# Double cantilever beam with a compliant interface: what "thin arms" leaves out

**The statement and its premises.** Two equal arms of thickness $h$ and width $b$ are pulled apart by forces $P$ applied at a distance $a$ from the crack tip. The arms are isotropic, linearly elastic and in plane strain. With Young's modulus $E$ and Poisson's ratio $\nu$, define $E'=E/(1-\nu^2)$ and $\bar\nu=\nu/(1-\nu)$. Rotations are small and the bonded length is infinite. The interface is a bed of independent linear springs, with tensile traction $\sigma=k\delta$ at a total opening $\delta$; by symmetry it carries no shear. For thin arms the energy release rate is

$$G_0=\frac{12P^2a^2}{E'b^2h^3}\left(1+\frac{1}{qa}\right)^2,\qquad q^4=\frac{6k}{E'h^3}.\tag{1}$$

The assumption examined here is thinness, meaning that the arms store energy through the bending stress alone. The other premises stay in force.

**At the load: what statics fixes.** Put the tip at $x=0$ and the load at $x=-a$, and write $p=P/b$ and $D=E'h^3/12$. Let $M(x)$ be the bending moment per width in one arm, positive when it stretches the bonded face. Primes on $M$ denote $d/dx$. On the free arm $M=p(x+a)$. On the bonded part equilibrium requires $M''=-\sigma$, and $M$ decays as $x\to\infty$. Moment and shear force are continuous at the tip, so

$$M(0)=pa,\qquad M'(0)=p.$$

**At "bending": two more stresses come with it.** Measure $z$ from the midplane of an arm toward its bonded face, and take the axial stress linear in $z$. Integrating the two equilibrium equations from the traction-free outer face $z=-h/2$ gives

$$\sigma_{xx}=\frac{12Mz}{h^3},\qquad \sigma_{xz}=\frac{3M'}{2h}\left(1-\frac{4z^2}{h^2}\right),\qquad \sigma_{zz}=-M''\left(\frac12+\frac{3z}{2h}-\frac{2z^3}{h^3}\right).\tag{2}$$

On the bonded face $\sigma_{xz}=0$ and $\sigma_{zz}=\sigma$, as required. The load is taken to be applied with the parabolic profile of $\sigma_{xz}$.

**At "thin": where the assumption enters.** The complementary energy density of an arm is

$$\frac{\sigma_{xx}^2+\sigma_{zz}^2-2\bar\nu\,\sigma_{xx}\sigma_{zz}+2(1+\bar\nu)\,\sigma_{xz}^2}{2E'}.$$

Integrate it across both arms and add the spring energy $\sigma^2/2k$. The energy per width is

$$U=\int_{-a}^{\infty}\left\{\frac{M^2}{D}+\frac{12}{5E'h}\left[(1+\bar\nu)M'^2+\bar\nu MM''\right]+\frac{13h}{35E'}M''^2+\frac{M''^2}{2k}\right\}dx.\tag{3}$$

The thin-arm assumption keeps the first and last terms and deletes the two between them. Where $M$ varies over a length $1/q$, the kept terms are comparable with each other. Relative to them, the square bracket contributes at order $(qh)^2$ and the thickness-stretching term at order $(qh)^4$. "Thin" therefore means $qh\ll1$, a condition that involves the stiffness of the interface as well as the geometry.

**At the square bracket: shear has a partner of the same order.** The term in $M'^2$ is the shear energy. The term in $MM''$ is the Poisson coupling between the bending stress and the transverse stress. Their parts proportional to $\bar\nu$ add up to a derivative,

$$\bar\nu\,(M'^2+MM'')=\bar\nu\,(MM')',$$

whose integral vanishes because $M$ is zero at the load and at infinity. What remains is

$$U=\frac1D\int_{-a}^{\infty}\left(M^2+\ell^2M'^2+\lambda^4M''^2\right)dx,\qquad \ell^2=\frac{h^2}{5},\qquad \lambda^4=\frac{1}{4q^4}+\frac{13h^4}{420}.\tag{4}$$

**At the factor $(1+1/qa)^2$: why it is a perfect square.** By the principle of least complementary energy, $M$ on $x>0$ minimises (4) subject to the two tip conditions. Define $\Delta=\sqrt{\ell^2+2\lambda^2}$. The integrand can then be written

$$\left(\lambda^2M''+\Delta M'+M\right)^2-\frac{d}{dx}\left(\Delta M^2+2\lambda^2MM'+\lambda^2\Delta M'^2\right).$$

The integral of the second part is fixed by the tip values. The minimum is therefore reached when $\lambda^2M''+\Delta M'+M=0$. This equation has positive coefficients, so its solutions decay, and its two constants meet the two tip conditions.

The bonded part contributes $p^2(\Delta a^2+2\lambda^2a+\lambda^2\Delta)/D$ and the free arm $p^2(a^3/3+\ell^2a)/D$. Their sum is

$$U=\frac{p^2}{D}\left(\frac{a^3}{3}+\Delta a^2+\Delta^2a+\lambda^2\Delta\right).$$

The energy release rate is $\partial U/\partial a$ at fixed load:

$$G=\frac{12P^2}{E'b^2h^3}\,(a+\Delta)^2.\tag{5}$$

The thin-arm assumption sets $\ell=0$ and $\lambda^2=1/(2q^2)$. Then $\Delta=1/q$, and (5) becomes (1).

**The first correction.** With all terms of (4) kept, the form of (5) survives and the length added to the crack becomes

$$\Delta=\frac1q\left[\sqrt{1+\frac{13(qh)^4}{105}}+\frac{(qh)^2}{5}\right]^{1/2}=\frac1q\left[1+\frac{(qh)^2}{10}+O\big((qh)^4\big)\right].\tag{6}$$

Inserting the expansion into (5) gives, to first order in $(qh)^2$,

$$\frac{G}{G_0}-1=\frac{(qh)^2}{5\,(1+qa)}.\tag{7}$$

The correction is positive, so (1) underestimates $G$ at a given load. For $qa\gg1$ it tends to $qh^2/(5a)$, which grows as $k^{1/4}$ and falls as $1/a$. Keeping the shear energy while omitting its Poisson partner would replace $\ell^2$ by $(1+\bar\nu)h^2/5$ and overstate (7) by the factor $1+\bar\nu$.

**At the coefficient 1/5: a check on the linear stress profile.** Load one face of an infinite strip with the normal traction $\sigma_0\cos\xi x$ and leave the other face free. With $s=\xi(z+h/2)$ and $t=\xi h$, take the Airy stress function $f(s)\cos\xi x$, where

$$f\propto(\sinh t+t\cosh t)(\sinh s-s\cosh s)+t\,s\sinh t\,\sinh s.$$

This stress function is biharmonic, leaves the face $s=0$ free and puts no shear on the face $s=t$. Hooke's law gives the displacement amplitude of the loaded face:

$$u=-\frac{\sigma_0}{E'\xi}\,\frac{f_{sss}(t)}{f(t)}=\frac{2\sigma_0}{E'\xi}\,\frac{\sinh t\cosh t+t}{\sinh^2t-t^2}=\frac{\sigma_0}{D\xi^4}\left(1+\frac{t^2}{5}+\frac{16t^4}{525}+\dots\right).$$

Now apply the stresses (2) to the same problem, with $M=\sigma_0\xi^{-2}\cos\xi x$. Equating their mean energy per area to $\sigma_0u/4$ gives the same prefactor and the bracket $1+t^2/5+13t^4/420$. The coefficient $1/5$ is thus that of plane elasticity. The restriction to a linear profile first shows in the $t^4$ term, which does not enter (7).

**The size for copper strips and a soft die-attach adhesive.** The compiled room-temperature constants of Cu listed by Blaschke are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. Model the strips as isotropic polycrystals with bulk modulus $B=(C_{11}+2C_{12})/3$ and a shear modulus assumed to be the mean of the Voigt and Reuss averages:

$$\mu=\frac12\left[\frac{C_{11}-C_{12}+3C_{44}}{5}+\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}\right].$$

Then $\nu=(3B-2\mu)/(6B+2\mu)=$ 0.345 and $E'=2\mu/(1-\nu)=$ 145 GPa. The factor $1+\bar\nu$ is 1.53.

Take $h=$ 0.25 mm, $b=$ 20 mm, $a=$ 5 mm and $P=$ 2 N. The adhesive is a model layer with an assumed through-thickness modulus of 250 MPa and an assumed thickness of 0.025 mm. Their ratio is $k=$ 10 GPa/mm, and the following results belong to this model.

Thin arms on a rigid interface, (1) without its bracket, give 1.325 J/m². The compliant interface raises this to $G_0=$ 1.569 J/m². Dropping thinness, through (5) and (6), raises it to $G=$ 1.578 J/m². The second step is 3.6 % of the first.

The table adds assumed adhesives ten times softer and ten times stiffer. Its columns for $\Delta$ and for (5) use the unexpanded form of (6).

| $k$ (GPa/mm) | $qh$ | $1/q$ (mm) | $\Delta$ (mm) | $G/G_0-1$ from (7) (%) | $G/G_0-1$ from (5) (%) |
|---|---|---|---|---|---|
| 1 | 0.319 | 0.784 | 0.792 | 0.28 | 0.28 |
| 10 | 0.567 | 0.441 | 0.456 | 0.52 | 0.56 |
| 100 | 1.01 | 0.248 | 0.279 | 0.96 | 1.18 |

**At $k$: the same correction read backwards.** By (5), $\sqrt G/P$ is a straight line in $a$ that meets the axis at $a=-\Delta$. Reading this intercept as $1/q$ yields an apparent stiffness $k_{\rm app}=E'h^3/(6\Delta^4)$, so that

$$\frac{k_{\rm app}}{k}=\frac{1}{(q\Delta)^4}=1-\frac{2(qh)^2}{5}+O\big((qh)^4\big).$$

This error has no factor $1/(1+qa)$, so a longer crack does not reduce it. For the middle row of the table, the thin-arm assumption changes $G$ by less than one percent, while the stiffness inferred from the unexpanded $\Delta$ comes out 13 % too low.

The parameter $qh$ is varied through $k$ in the plot, which shows $1-k_{\rm app}/k$ and $G/G_0-1$ for the copper strips at fixed $h=$ 0.25 mm and $a=$ 5 mm, each with the unexpanded $\Delta$ and to first order in $(qh)^2$. The error in the stiffness is the larger throughout, to leading order by the factor $2(1+qa)$. The first-order forms hold well at small $qh$; near $qh=1$ they overstate the error in $k$ and understate that in $G$.

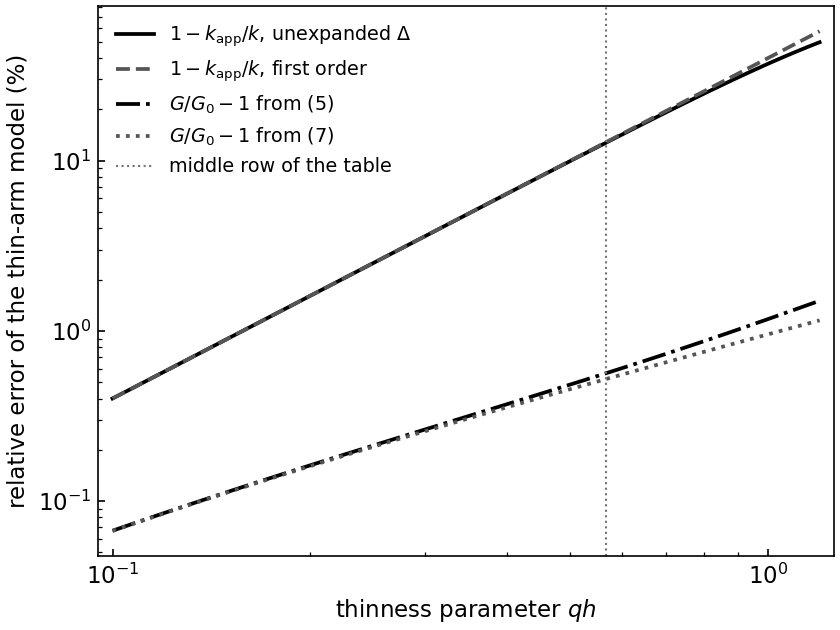

